Take one electron outside a core, modelled by a Coulomb tail plus an $l$-dependent inverse-square term. The blue curve is what the resonance $s\to p$ line, with radial integral $R_1$, leaves of $\langle r^2\rangle_s$; the dashed curve is what the second line, with integral $R_2$, takes.

The yellow curve divides the two. If the second line faded only because less was left, yellow would stay on the dotted level. Instead it touches zero while blue is still finite: there $R_2$ itself cancels and changes sign.

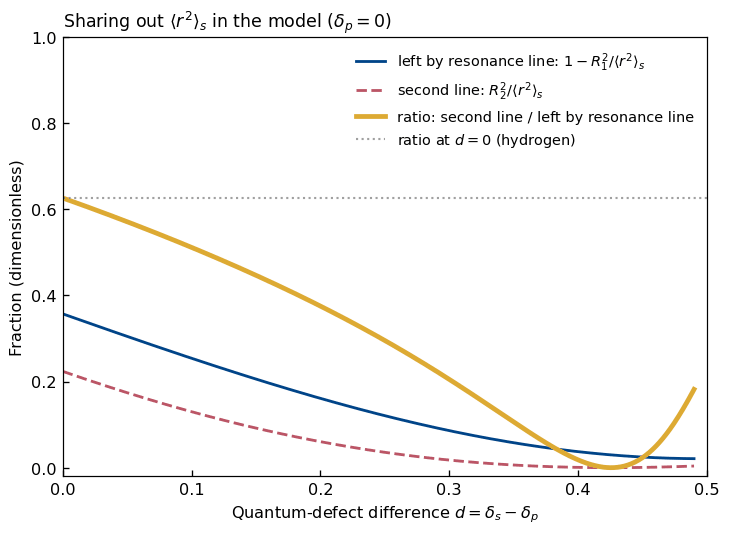

**Prediction:** double the net core charge, keeping the inverse-square terms and hence the quantum defects $\delta_s$ and $\delta_p$ fixed, and the figure will not change at all. The Hamiltonian rescales with $r\to r/2$, so $R_1^2$, $R_2^2$ and $\langle r^2\rangle_s$ all fall to a quarter. Even the zero stays where you read it.

What should move is the ion. Along a real isoelectronic sequence $d=\delta_s-\delta_p$ shrinks as the charge grows, which carries it left across fixed curves. Follow a step from $d=0.3$ to $0.2$: blue nearly doubles, but the dashed curve should more than triple. It is backing away from its zero: $R_2/\sqrt{\langle r^2\rangle_s}$ grows almost in proportion to the distance from there, which rises from 0.13 to 0.23, and the share goes as the square.